The shift of a single level from the two-time Green function

Conventions and premises

Units with ħ = c = 1 are used in Problems 1 to 5. The nucleus is a fixed source of a central potential U(r). In the Furry picture this potential belongs to the unperturbed problem: the electron field is expanded in the orthonormal eigenfunctions φ_k of the Dirac Hamiltonian

h = α·p + βm + U(r),   hφ_k = ε_k φ_k,

where α and β are the Dirac matrices and m is the electron mass. In the unperturbed vacuum the states of negative energy are filled and those of positive energy are empty. One electron is placed in the bound state φ_a, also written |a⟩, with energy ε_a = E₀ > 0.

The remaining interaction is independent of time, conserves angular momentum and parity, and has a strength λ. For the coupling to the radiation field, λ is the fine-structure constant, varied at fixed U. The full Hamiltonian is H and its vacuum is |0⟩. Energies are counted from this vacuum, so that H|0⟩ = 0. The interaction moves the level from E₀ to E_a, and the quantity sought is ΔE = E_a − E₀. Three premises concern the level and the Green function g(E) defined in Problem 1.

(P1) The level is single: no other unperturbed one-electron state with the same angular momentum, projection and parity has the energy E₀. Sums over one-electron states are restricted to these quantum numbers, and all sums include integrals over continua.

(P2) The level is isolated: there is a circle C in the complex E plane, centred on E₀, such that for every coupling between 0 and λ the point E_a is a pole of g inside C and all other singularities lie outside C. When the radiation field is present, the level is taken to be stable and the photon is given an auxiliary mass μ, so that the continuum with one additional photon begins at E_a + μ, outside C. Ultraviolet divergences are regularised, and the formulas refer to fixed values of the regulators.

(P3) On C the function g has an expansion in powers of λ, convergent or asymptotic, which is uniform in E and can therefore be integrated term by term.

Problem 1. The spectral form

Let Ψ(t, x) be the electron field in the Heisenberg picture and let b(t) = ∫ φ_a†(x) Ψ(t, x) d³x be its projection on the reference state. The two-time Green function ⟨0|T b(t′) b†(t)|0⟩ depends on the difference of its two times; the time ordering T includes a minus sign when the fermion operators are exchanged. Define

g(E) ≡ g_aa(E) = −i ∫ dt exp(iEt) ⟨0|T b(t) b†(0)|0⟩,   (1)

with t running over the whole real axis. Find the singularities of g, and find g for λ = 0.

Solution. Write b(t) = exp(iHt) b exp(−iHt), with b = b(0), and insert a complete set of eigenstates of H between the two operators. For t > 0 the contributing states |n⟩ carry the charge of one electron. For t < 0 the contributing states |n′⟩ carry the opposite charge. Thus

⟨0|T b(t) b†(0)|0⟩ = Σ_n A_n exp(−iE_n t) for t > 0,

⟨0|T b(t) b†(0)|0⟩ = −Σ_n′ B_n′ exp(iE_n′ t) for t < 0,

where A_n = ⟨0|b|n⟩⟨n|b†|0⟩ and B_n′ = ⟨0|b†|n′⟩⟨n′|b|0⟩. Each half of the time integral is defined with a damping factor that is removed afterwards. The integral of exp(iωt) over t > 0 is then i/(ω + i0), and that over t < 0 is −i/(ω − i0). Hence

g(E) = Σ_n A_n/(E − E_n + i0) + Σ_n′ B_n′/(E + E_n′ − i0).   (2)

Continued to complex E, this function has simple poles at the discrete energies E_n and −E_n′, and cuts along the continua. By (P1) and (P2) a single term is singular inside C. Calling its weight A, we have

g(E) = A/(E − E_a) + g_reg(E),   A ≠ 0,   (3)

with g_reg analytic inside and on C.

For λ = 0 the vector b†|0⟩ is a normalised eigenstate with energy E₀, and b|0⟩ = 0. The sums in (2) reduce to one term,

g₀(E) = 1/(E − E₀).   (4)

Problem 2. The shift as a ratio of contour integrals

Put z = E − E₀ and Δg = g − g₀. For a function f on C define

I[f] = (1/2πi) ∮ f(E) dE,

with C traversed anticlockwise. Express ΔE through Δg, and show that the result is independent of the normalisation of the field.

Solution. By Cauchy's theorem g_reg and z g_reg contribute nothing to the integrals. The residue theorem applied to (3) gives

I[g] = A,   I[z g] = A(E_a − E₀) = A ΔE.   (5)

The unknown weight cancels in the ratio, so ΔE = I[z g]/I[g]. For the unperturbed function (4) we have I[g₀] = 1 and I[z g₀] = I[1] = 0. Substituting g = g₀ + Δg therefore yields

ΔE = I[(E − E₀) Δg] / (1 + I[Δg]).   (6)

This is the two-time Green function formula for a single level. It rests on (P1) and (P2) and involves no expansion in λ. By (5), its denominator is the pole weight A and its numerator is A ΔE.

Now multiply g by a function f(E) that is analytic inside and on C and does not vanish at E_a. Both integrals in (5) acquire the factor f(E_a), and their ratio is unchanged. A rescaling of the field is the special case of constant f, so it leaves ΔE unchanged.

Problem 3. The expansion in the coupling

Write Δg = λΔg₁ + λ²Δg₂ + λ³Δg₃ + … and ΔE = λΔE₁ + λ²ΔE₂ + λ³ΔE₃ + …, and define

N_j = I[z Δg_j],   D_j = I[Δg_j].

Find ΔE₁, ΔE₂ and ΔE₃. Show how N_j and D_j can be read from a Laurent series.

Solution. By (P3) the numerator of (6) is λN₁ + λ²N₂ + … and the denominator is 1 + λD₁ + λ²D₂ + …. Multiply (6) by its denominator and compare equal powers of λ:

N₁ = ΔE₁,
N₂ = ΔE₂ + ΔE₁D₁,
N₃ = ΔE₃ + ΔE₂D₁ + ΔE₁D₂.

Solving these equations in turn gives

ΔE₁ = N₁ = I[(E − E₀) Δg₁],   (7)

ΔE₂ = N₂ − N₁D₁ = I[(E − E₀) Δg₂] − I[(E − E₀) Δg₁] I[Δg₁],   (8)

ΔE₃ = N₃ − N₂D₁ − N₁D₂ + N₁D₁².   (9)

On C we have |z| > |ΔE|, so the pole term of (3) can be expanded as a geometric series,

A/(z − ΔE) = A/z + A ΔE/z² + A ΔE²/z³ + ….

Since ΔE is of order λ, the coefficient of λ^j contains no power of 1/z beyond the (j + 1)th. The regular part adds terms that are analytic inside C. Thus Δg_j has a pole of order at most j + 1 at z = 0 and no other singularity inside C. It follows that N_j is the coefficient of z⁻² and D_j is the coefficient of z⁻¹ in the Laurent series of Δg_j about z = 0.

Problem 4. An insertion that depends on energy

Let g = ⟨a|G|a⟩, where the one-electron operator G obeys the Dyson equation

G = G₀ + G₀ M G,   G₀ = (E − h)⁻¹.

The irreducible insertion M(E) = λM₁(E) + λ²M₂(E) + … is taken to be analytic inside and on C. Find ΔE₁ and ΔE₂, and determine the effect of the subtraction in (8).

Solution. Separate the reference state from the unperturbed propagator:

G₀ = |a⟩⟨a|/z + R(z),   R(z) = Σ_(k≠a) |k⟩⟨k|/(E₀ + z − ε_k).   (10)

The sum includes the states of negative energy. By (P1) the reduced resolvent R(z) is analytic at z = 0. With R = R(0), expansion of each denominator gives R(z) = R − zR² + ….

Iteration of the Dyson equation produces G₀M₁G₀ in first order and G₀M₁G₀M₁G₀ + G₀M₂G₀ in second order. Each outer factor G₀ acts on the reference state and gives 1/z. With the abbreviation σ(z) = ⟨a|M₁(E₀ + z)|a⟩,

Δg₁ = σ(z)/z²,

Δg₂ = σ(z)²/z³ + ⟨a|M₁R(z)M₁ + M₂|a⟩/z².

Let a prime denote d/dz. The Laurent rule of Problem 3 gives

N₁ = σ(0),   D₁ = σ′(0),

N₂ = 2σ(0)σ′(0) + ⟨a|M₁RM₁ + M₂|a⟩,

where M₁ and M₂ are now taken at E₀. Equations (7) and (8) become

ΔE₁ = σ(0),

ΔE₂ = ⟨a|M₁RM₁|a⟩ + ⟨a|M₂|a⟩ + σ(0)σ′(0).   (11)

The last term is called the reducible contribution, because it comes from the reference state in the intermediate propagator. The numerator N₂ contains it twice, and the subtraction N₁D₁ removes it once.

For a check, let M₂ = 0 and let M₁ have no matrix elements between |a⟩ and other states. The Dyson equation then gives g = 1/(z − λσ(z)). Its pole satisfies z = λσ(z), and iteration yields z = λσ(0) + λ²σ(0)σ′(0) + …, in agreement with (11). Its residue is 1/(1 − λσ′(ΔE)) = 1 + λσ′(0) + …, in agreement with D₁.

Problem 5. A static perturbation to third order

Switch off the radiation field and let the electron interact with a static Hermitian potential λV that moves no eigenvalue through zero. Find N_j and D_j as far as they are needed for ΔE₃, and evaluate the shifts.

Solution. The Hamiltonian H is now quadratic in the field. It is diagonalised by the normalised eigenfunctions χ_k of h + λV, with eigenvalues e_k. An empty state contributes to the first sum of (2), with E_n = e_k and weight |⟨a|χ_k⟩|². A filled state contributes to the second sum with a weight of the same form, and the removal of its electron costs E_n′ = −e_k. The two sums join into

g(E) = Σ_k |⟨a|χ_k⟩|²/(E − e_k) = ⟨a|(E − h − λV)⁻¹|a⟩.   (12)

In particular A = |⟨a|χ_a⟩|². The resolvent in (12) obeys the Dyson equation with M = λV, so that

Δg₁ = ⟨a|V|a⟩/z²,   Δg₂ = ⟨a|VG₀V|a⟩/z²,   Δg₃ = ⟨a|VG₀VG₀V|a⟩/z².

Define

v = ⟨a|V|a⟩,   S(z) = ⟨a|VR(z)V|a⟩,   Q(z) = ⟨a|VR(z)VR(z)V|a⟩.

Insert (10) for each inner propagator. In third order the reference state can occur in both inner propagators, in either one of them, or in neither. Hence

Δg₁ = v/z²,
Δg₂ = v²/z³ + S(z)/z²,
Δg₃ = v³/z⁴ + 2vS(z)/z³ + Q(z)/z².

The required Taylor coefficients of S and Q can be written with the vector |ξ⟩ = RV|a⟩. Since (E₀ − h)R = 1 − |a⟩⟨a|, this vector is fixed by

(E₀ − h)|ξ⟩ = (V − v)|a⟩,   ⟨a|ξ⟩ = 0.   (13)

From R(z) = R − zR² + … we obtain S(0) = ⟨a|V|ξ⟩, S′(0) = −⟨ξ|ξ⟩ and Q(0) = ⟨ξ|V|ξ⟩. The coefficients of z⁻² and z⁻¹ are therefore

N₁ = v,   D₁ = 0,
N₂ = ⟨a|V|ξ⟩,   D₂ = −⟨ξ|ξ⟩,
N₃ = ⟨ξ|V|ξ⟩ − 2v⟨ξ|ξ⟩.   (14)

Equations (7) to (9) give

ΔE₁ = v,   ΔE₂ = ⟨a|V|ξ⟩,   ΔE₃ = ⟨ξ|V|ξ⟩ − v⟨ξ|ξ⟩.   (15)

Because V does not depend on energy, D₁ vanishes and the denominator of (6) has no effect through second order. In third order it supplies −N₁D₂ = v⟨ξ|ξ⟩, which cancels half of the term −2v⟨ξ|ξ⟩ in N₃.

Problem 6. Matrix elements for hydrogen 1s

Treat hydrogen as a nonrelativistic electron without spin, bound to a fixed point nucleus. From here on, lengths are in Bohr radii a₀ and energies in hartrees E_h. Take

h = −½∇² − 1/r,   φ_a = exp(−r)/√π,   E₀ = −1/2,

and assume the model perturbation λV with V = 1/r² and a dimensionless strength λ. Verify the premises, solve (13), and evaluate the matrix elements in (14).

Solution. The steps from the resolvent in (12) to (15) use no special property of the Dirac operator, so they hold for this h. The perturbation is spherically symmetric, and the sums run over s states, among which 1s is single. The next s level lies at −1/8, a distance 3/8 above E₀, so we take C with radius 3/16. Hardy's inequality, ∫|φ|²/r² d³x ≤ 4∫|∇φ|² d³x, bounds V relative to h as a quadratic form on states of finite kinetic energy. By Kato's theorem for such perturbations, the resolvent on C is analytic in λ near zero. Thus (P1) to (P3) hold for sufficiently small |λ|.

The radial probability density of the reference state is ρ(r) = 4r² exp(−2r). Introduce the normalised weights

w_q(r) = 2^q r^(q−1) exp(−2r)/Γ(q),   0 < r < ∞.

Then ρ = w₃ and ρV = 2w₁, and the second relation gives v = 2.

With ξ = F(r)φ_a, equation (13) becomes

½F″ + (1/r − 1)F′ = 1/r² − 2,

where primes now denote d/dr. Substitution shows that F′ = 2 + 2/r is a solution. The homogeneous equation has the solution F′ = exp(2r)/r², which makes ξ non-normalisable and is excluded. Put u = r + ln r, and write ⟨u⟩_q and var_q for the mean and variance of u with the weight w_q. The condition ⟨a|ξ⟩ = 0 fixes the constant of integration:

F = 2(u − ⟨u⟩₃).

To obtain the moments, start from the integral of r^(q−1) exp(−κr) over r > 0, which is Γ(q)/κ^q. The operator ∂/∂q − ∂/∂κ inserts a factor u under the integral. Applied once to the logarithm of the integral it gives the mean, and applied twice it gives the variance. At κ = 2,

⟨u⟩_q = ψ(q) − ln 2 + q/2,   var_q = ψ₁(q) + 1 + q/4,

where ψ is the digamma function and ψ₁ its derivative. The values ψ(3) − ψ(1) = 3/2, ψ₁(1) = π²/6 and ψ₁(3) = π²/6 − 5/4 lead to

⟨u⟩₁ − ⟨u⟩₃ = −5/2,   var₁ = 5/4 + π²/6,   var₃ = 1/2 + π²/6.

The three matrix elements follow:

⟨a|V|ξ⟩ = 4(⟨u⟩₁ − ⟨u⟩₃) = −10,
⟨ξ|ξ⟩ = 4 var₃ = 2 + 2π²/3,
⟨ξ|V|ξ⟩ = 8[var₁ + (⟨u⟩₁ − ⟨u⟩₃)²] = 60 + 4π²/3.   (16)

Problem 7. The pole of the model in closed form

Find the position and the weight of the 1s pole of (12) directly from the Schrödinger equation of Problem 6, and expand both in λ.

Solution. Try the unnormalised function χ = r^(ν−1) exp(−r/ν). Differentiation gives

∇²χ = [ν(ν − 1)/r² − 2/r + 1/ν²]χ.

In (h + λV)χ the terms in 1/r cancel, and those in 1/r² cancel if ν(ν − 1) = 2λ. For λ > −1/8 the root with finite kinetic energy is

ν = (1 + √(1 + 8λ))/2.

The function χ has no node, so it is the ground state, with energy −1/(2ν²). The shift is

ΔE = 1/2 − 1/(2ν²) = 2λ − 10λ² + 56λ³ − 336λ⁴ + ….   (17)

The singularity nearest to the origin is the branch point at λ = −1/8, so this series converges for |λ| < 1/8.

The weight is the squared overlap of φ_a with χ, divided by the squared norm of χ. Both radial integrals are of the type Γ(q)/κ^q, and they give

A = 4 Γ(ν + 2)² (2/ν)^(2ν+1) / [Γ(2ν + 1) (1 + 1/ν)^(2ν+4)].   (18)

At ν = 1 this expression equals 1, its first derivative with respect to ν vanishes, and its second derivative is −1 − π²/3. Since ν − 1 = 2λ + O(λ²),

A = 1 − (2 + 2π²/3)λ² + O(λ³).   (19)

Problem 8. The hydrogen 1s shift to third order

Evaluate the contour formula (6) through third order for the model of Problem 6. Compare its denominator and its value with the results of Problem 7, and give numbers for the assumed strength λ = 0.01.

Solution. Inserting v = 2 and (16) into (14) gives

N₁ = 2,   N₂ = −10,   N₃ = 60 + 4π²/3 − 4(2 + 2π²/3) = 52 − 4π²/3,

D₁ = 0,   D₂ = −(2 + 2π²/3).

Formula (6) therefore reads

ΔE = [2λ − 10λ² + (52 − 4π²/3)λ³ + O(λ⁴)] / [1 − (2 + 2π²/3)λ² + O(λ³)].

The denominator coincides with the pole weight (19), as (5) requires. By (9) the third-order coefficient is

ΔE₃ = N₃ − N₁D₂ = (52 − 4π²/3) + (4 + 4π²/3) = 56.

The terms in π² cancel between the two contributions. With the unit of energy restored,

ΔE = (2λ − 10λ² + 56λ³) E_h + O(λ⁴),   (20)

in agreement with the first three terms of (17).

For λ = 0.01 the closed form gives a shift of 0.01905 E_h, which is smaller than the radius of C. Since λV is positive, the min–max principle shows that no other s level moves down towards C, so (P2) holds. With E_h = 27.2114 eV the energies of the model are:

First-order term: 544.228 meV
Second-order term: -27.211 meV
Third-order term: 1.524 meV
Sum, equation (20): 518.540 meV
Closed form, equation (17): 518.454 meV

The closed form minus the sum is -0.086 meV, to be compared with the fourth-order term of (17), -0.091 meV. The pole weight (18) is A = 0.99918, and its expansion (19) gives 0.99914.

Of the third-order term, the numerator of (6) supplies N₃λ³E_h = 1.057 meV and the denominator supplies −N₁D₂λ³E_h = 0.467 meV. The numerator alone, summed through third order, gives 518.073 meV. It misses the closed form by 0.381 meV, which is 4.4 times the magnitude of the remainder left by (20).

Compared with the numerator alone, the full third-order result (20) approaches the closed form (17) faster by one power of λ, as the plot of their distances from it on logarithmic axes shows. At small λ the numerator alone misses by −N₁D₂λ³E_h, so its curve runs parallel to that of the sum through second order, which is also drawn. Only with the denominator of (6) does the error fall as λ⁴, and the gain grows as the coupling is reduced below the marked value λ = 0.01.

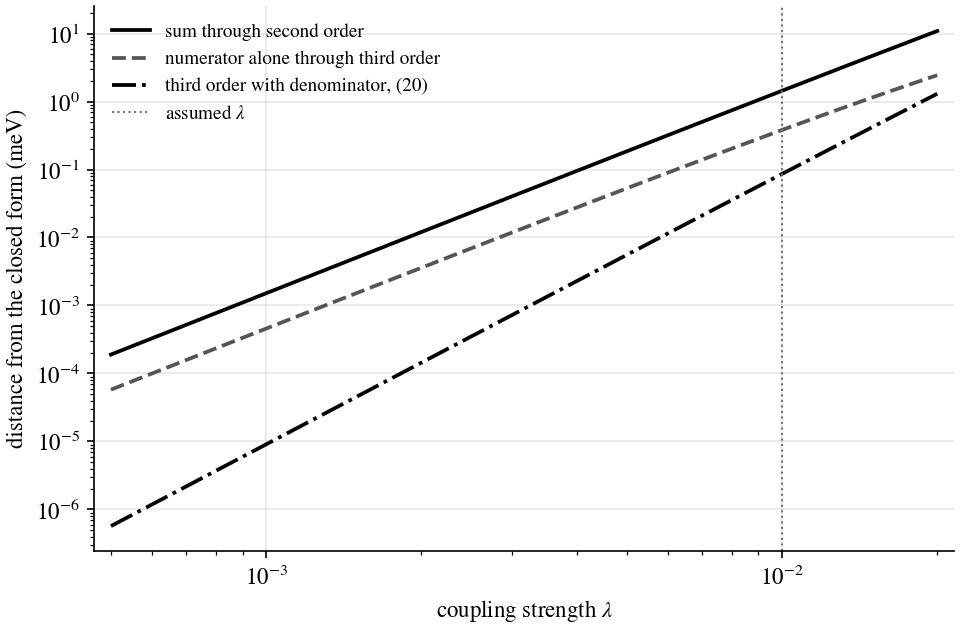

